## Gravitational stress of a wafer on an edge ring

A horizontal wafer carried at its rim bends under its own weight. The derivation gives its stress field, the shear that this field resolves on the slip systems of a cubic crystal, and the way it combines with the stress from a radial temperature difference.

### Premises and conventions

The wafer is a circular plate of radius $R$, uniform thickness $h\ll R$ and uniform density $\rho$, at rest in a gravitational field $g$. Cylindrical coordinates $(r,\theta,z)$ have their origin at the centre of the midplane, and $z$ points **downward**. The lower face is $z=+h/2$, the upper face $z=-h/2$. The deflection $w(r)$ is positive downward, tensile stress is positive, and a prime denotes $d/dr$.

1. The material is linearly elastic and isotropic, with uniform Young's modulus $E$ and Poisson ratio $0\le\nu\le 1/2$.
2. Kirchhoff's hypothesis holds: normals to the midplane stay straight and normal to it, and $\sigma_z$ is dropped from Hooke's law.
3. Deflections are small compared with $h$, and equilibrium is written for the undeformed plate.
4. Both faces are free of traction. The ring supports the whole rim at one height, without friction and without a bending moment, so $w(R)=0$ and $M_r(R)=0$.

### Moments and equilibrium

By premise 2 the radial displacement at height $z$ is $-z\,w'$. The strains are therefore $\varepsilon_r=-z\,w''$ and $\varepsilon_\theta=-z\,w'/r$. Hooke's law for plane stress gives

$$\sigma_r=-\frac{Ez}{1-\nu^2}\left(w''+\nu\frac{w'}{r}\right),\qquad \sigma_\theta=-\frac{Ez}{1-\nu^2}\left(\frac{w'}{r}+\nu w''\right).$$

The bending moments per unit length are $M_i=\int_{-h/2}^{h/2}\sigma_i z\,dz$. Since $\int z^2dz=h^3/12$,

$$M_r=-D\left(w''+\nu\frac{w'}{r}\right),\qquad M_\theta=-D\left(\frac{w'}{r}+\nu w''\right),\qquad D=\frac{Eh^3}{12(1-\nu^2)}.$$

Comparison of the last two pairs of equations yields $\sigma_i=12M_iz/h^3$. On the lower face this is $\sigma_i=6M_i/h^2$, and on the upper face it has the opposite sign.

The vertical balance of forces in the material is

$$\frac1r\frac{\partial(r\tau_{rz})}{\partial r}+\frac{\partial\sigma_z}{\partial z}+\rho g=0 .$$

Integrate it through the thickness. The term in $\sigma_z$ vanishes because the faces are free. With $Q=\int\tau_{rz}\,dz$ and the weight per unit area $q=\rho g h$,

$$\frac1r(rQ)'=-q\quad\Rightarrow\quad Q=-\frac{qr}{2},$$

where the integration constant is zero because $Q$ is finite at $r=0$.

The radial balance is

$$\frac{\partial\sigma_r}{\partial r}+\frac{\sigma_r-\sigma_\theta}{r}+\frac{\partial\tau_{rz}}{\partial z}=0 .$$

Multiply by $z$ and integrate through the thickness. Integration by parts turns the last term into $-Q$, since $\tau_{rz}=0$ on both faces. Hence

$$M_r'+\frac{M_r-M_\theta}{r}=Q=-\frac{qr}{2}.$$

### Solution for the deflection

Insert the moments. The terms in $\nu$ cancel, which leaves

$$w'''+\frac{w''}{r}-\frac{w'}{r^2}=\left[\frac1r(rw')'\right]'=\frac{qr}{2D}.$$

One integration gives $(rw')'/r=qr^2/(4D)+2C$. Multiplying by $r$, integrating again and dividing by $r$ gives

$$w'=\frac{qr^3}{16D}+Cr .$$

A further term proportional to $1/r$ is excluded because the slope is finite at the centre. The radial moment becomes

$$M_r=-\frac{(3+\nu)qr^2}{16}-D(1+\nu)C .$$

The condition $M_r(R)=0$ fixes

$$C=-\frac{(3+\nu)qR^2}{16(1+\nu)D}.$$

The moments are then

$$M_r=\frac{(3+\nu)q}{16}(R^2-r^2),\qquad M_\theta=\frac{q}{16}\left[(3+\nu)R^2-(1+3\nu)r^2\right].$$

Integrating $w'$ with $w(R)=0$ gives the central deflection

$$w(0)=-\frac{CR^2}{2}-\frac{qR^4}{64D}=\frac{(5+\nu)qR^4}{64(1+\nu)D}.$$

A balance of moments on half the wafer checks the result. Cut the plate along a diameter. The ring carries the weight $\pi R^2q$ on the length $2\pi R$, hence $qR/2$ per unit length. Its moment about the cut is $\int_0^\pi (qR/2)(R\sin\theta)R\,d\theta=qR^3$. The weight of the half disc has the moment $\int_0^R\int_0^\pi q\,(r\sin\theta)\,r\,d\theta\,dr=2qR^3/3$. The cut must transmit the difference, $qR^3/3$, and indeed

$$2\int_0^RM_\theta\,dr=\frac{q}{8}\left[(3+\nu)-\frac{1+3\nu}{3}\right]R^3=\frac{qR^3}{3}.$$

### The maximum bending stress

For $0\le\nu\le1/2$ both moments decrease with $r$. Neither becomes negative, since $M_r(R)=0$ and $M_\theta(R)=(1-\nu)qR^2/8>0$. Both are therefore largest at the centre, where they are equal. Their common value $(3+\nu)qR^2/16$, inserted in $6M/h^2$ with $q=\rho gh$, gives

$$\boxed{\;\sigma_0=\frac{3(3+\nu)}{8}\,\frac{\rho gR^2}{h}\;}$$

The stress at the centre is $+\sigma_0$ in every in-plane direction on the lower face and $-\sigma_0$ on the upper face. Young's modulus has cancelled: it sets the deflection but not the stress. The weight per area grows as $h$, while the moment that a given surface stress supports grows as $h^2$. This leaves the factor $1/h$.

### Shear stress on the slip systems

Take a cubic crystal with a (001) surface and slip on $\{111\}\langle110\rangle$ as a further premise, while keeping the isotropic elastic constants. Let $x$ and $y$ lie along the in-plane cube axes, and let $\theta$ be measured from $x$. With $\bar\sigma=(\sigma_r+\sigma_\theta)/2$ and $\delta=(\sigma_r-\sigma_\theta)/2$, rotation of the stress tensor gives

$$\sigma_{xx}=\bar\sigma+\delta\cos2\theta,\quad \sigma_{yy}=\bar\sigma-\delta\cos2\theta,\quad \sigma_{xy}=\delta\sin2\theta .$$

The resolved shear stress is $\tau=\mathbf s\cdot\boldsymbol\sigma\mathbf n$, with unit plane normal $\mathbf n$ and unit slip direction $\mathbf s$. For the plane $(111)$ and the direction $[10\bar1]$,

$$\tau=\frac{\sigma_{xx}+\sigma_{xy}}{\sqrt6}.$$

Going through the four planes with three directions each gives, up to an overall sign, three types of expression: $(\sigma_{xx}\pm\sigma_{xy})/\sqrt6$, $(\sigma_{yy}\pm\sigma_{xy})/\sqrt6$ and $(\sigma_{xx}-\sigma_{yy})/\sqrt6$. Because $|\cos2\theta\pm\sin2\theta|\le\sqrt2$, the first two types are bounded by $(|\bar\sigma|+\sqrt2|\delta|)/\sqrt6$. The third is bounded by $2|\delta|/\sqrt6$.

On the lower face the bending moments give

$$\bar\sigma=\frac{3q}{8h^2}\left[(3+\nu)R^2-2(1+\nu)r^2\right],\qquad |\delta|=\frac{3q}{8h^2}(1-\nu)r^2 .$$

Here $\bar\sigma>0$. In $\bar\sigma+\sqrt2|\delta|$ the coefficient of $-r^2$ is proportional to $2(1+\nu)-\sqrt2(1-\nu)$, which is positive for $\nu\ge0$. The first bound is therefore largest at $r=0$, where it equals $\sigma_0/\sqrt6$ and is attained. The other bound stays below this value because $2(1-\nu)<3+\nu$. The upper face has the same magnitudes. Thus

$$\tau_{\max}=\frac{\sigma_0}{\sqrt6}=\frac{3(3+\nu)}{8\sqrt6}\,\frac{\rho gR^2}{h}.$$

If slip starts at a critical resolved shear stress $\tau_c$, self-weight alone reaches it first at the centre of the faces, when

$$\frac{R^2}{h}=\frac{8\sqrt6\,\tau_c}{3(3+\nu)\rho g}.$$

For fixed material constants, the ratio $\tau_{\max}/\tau_c$ grows as $R^2/h$.

### Combination with thermal stress

Let the temperature be uniform through the thickness and fall from the centre by $\Delta T\,r^2/R^2$. A positive $\Delta T$ means a hot centre. The linear expansion coefficient $\alpha$ is uniform. Strains are measured from the stress-free plate at the uniform central temperature, so the free thermal strain is $-\alpha\Delta T\,r^2/R^2$. For a radial displacement $u(r)$ of the midplane,

$$\sigma_r=\frac{E}{1-\nu^2}\left[u'+\nu\frac ur+(1+\nu)\alpha\Delta T\frac{r^2}{R^2}\right],$$

and $\sigma_\theta$ follows by exchanging $u'$ and $u/r$. In-plane equilibrium, $\sigma_r'+(\sigma_r-\sigma_\theta)/r=0$, becomes

$$\left[\frac1r(ru)'\right]'=-\frac{2(1+\nu)\alpha\Delta T\,r}{R^2}.$$

Its solution that is finite at the centre is

$$u=-\frac{(1+\nu)\alpha\Delta T\,r^3}{4R^2}+Br .$$

The rim is free of radial force, so $\sigma_r(R)=0$ and $B=-(1-\nu)\alpha\Delta T/4$. With $S=E\alpha\Delta T/4$,

$$\sigma_r=-S\left(1-\frac{r^2}{R^2}\right),\qquad \sigma_\theta=-S\left(1-\frac{3r^2}{R^2}\right).$$

The equations are linear under premise 3, so the thermal and gravitational stresses add component by component, with their signs. At the centre the sums are

$$\sigma_{\text{upper}}=-(\sigma_0+S),\qquad \sigma_{\text{lower}}=\sigma_0-S .$$

For a hot centre the magnitudes add on the upper face; for a cold centre they add on the lower face. The larger central magnitude is $\sigma_0+|S|$ in both cases, and it resolves to a shear stress $(\sigma_0+|S|)/\sqrt6$.

The centre need not carry the largest total stress. Each stress component on a face is linear in $r^2/R^2$, so its extremes lie at the centre or at the rim. The largest rim magnitude is the hoop stress

$$\frac{2(1-\nu)}{3+\nu}\sigma_0+2|S| .$$

It exceeds $\sigma_0+|S|$ when $|S|>\sigma_0(1+3\nu)/(3+\nu)$.

Premise 3 can be checked for the combined load. The membrane force $N_r=h\sigma_r$, tilted by the slope $w'$, contributes a vertical force $N_rw'$ per unit length, which was left out beside $Q$. From the solutions above, $|N_r|\le h|S|$ and $|w'|\le|C|r$. The ratio of the omitted term to $|Q|=qr/2$, evaluated with the linear solution, is therefore at most

$$\eta=\frac{2|C|h|S|}{q}=\frac{(3+\nu)R^2h|S|}{8(1+\nu)D}.$$

### Numerical illustration

Consider a model wafer with the dimensions of a gallium arsenide wafer of diameter 150 mm and thickness 675 µm, with $g=$ 9.81 m/s². The material constants are assumed: $\rho=$ 5000 kg/m³, $\nu=$ 0.3, $E=$ 100 GPa and $\alpha=$ 6 × 10⁻⁶ K⁻¹. The results belong to this model.

With $R=$ 75 mm, the weight per unit area is $q=$ 33.1 Pa. The maximum bending stress is

$$\sigma_0=\frac{3(3+\nu)\rho gR^2}{8h}$$

which evaluates to **0.506 MPa**. The largest resolved shear stress from self-weight is 0.207 MPa. The centre sags by 23.7 µm, less than a tenth of the thickness.

Now let the centre be hotter than the rim by $\Delta T=$ 1 K. The thermal contribution is $S=$ 0.150 MPa. At the centre the upper face carries a compressive stress of magnitude 0.656 MPa, and the lower face a tensile stress of 0.356 MPa. The upper-face value is the largest stress magnitude in the wafer, because $S$ lies below the rim threshold of 0.291 MPa. It resolves to a shear stress of 0.268 MPa at the centre. The bound on the omitted membrane term is $\eta=$ 0.064.

The comparison of the central stress $\sigma_0+|S|$ with the hoop stress at the rim is plotted for this model wafer with a hot centre, as a function of $\Delta T$ and with all other parameters held fixed. The rim stress starts lower but rises twice as steeply, so the largest stress moves from the centre of the upper face to the rim of the lower face at $\Delta T=$ 1.94 K.

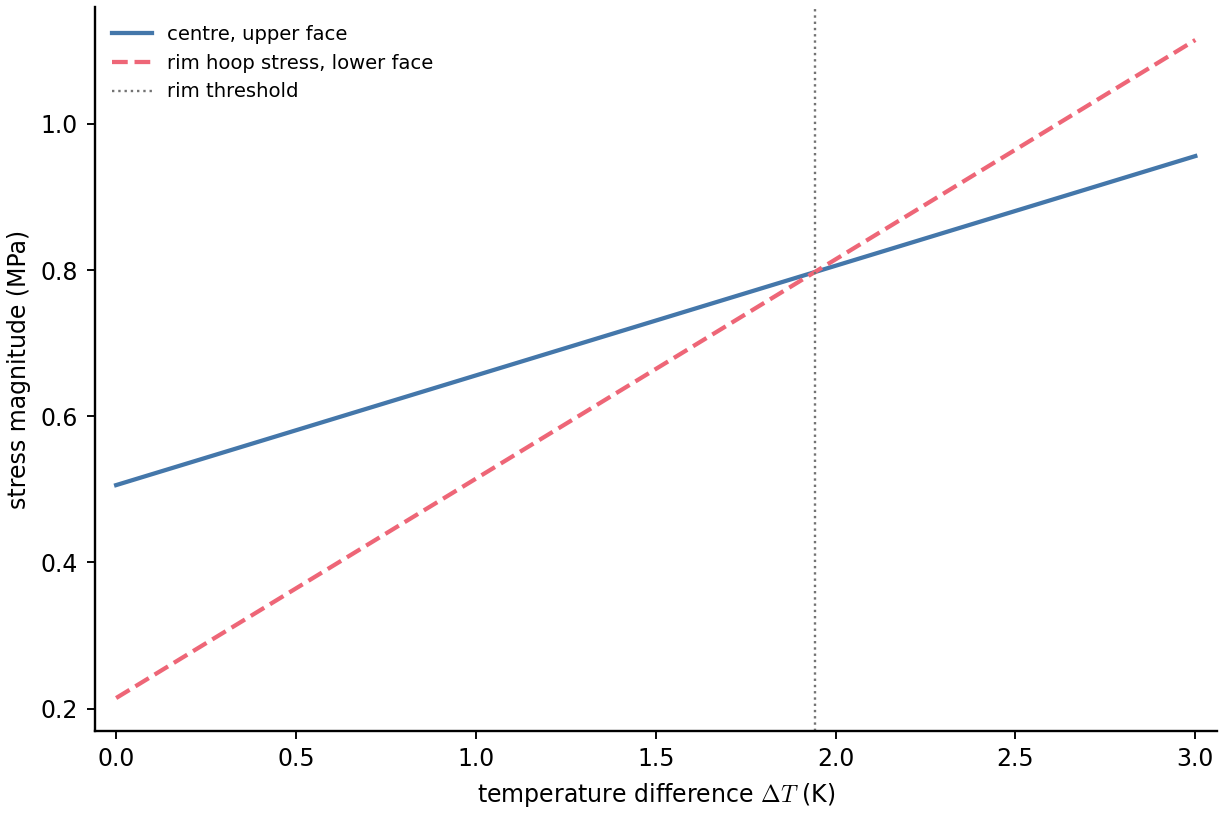

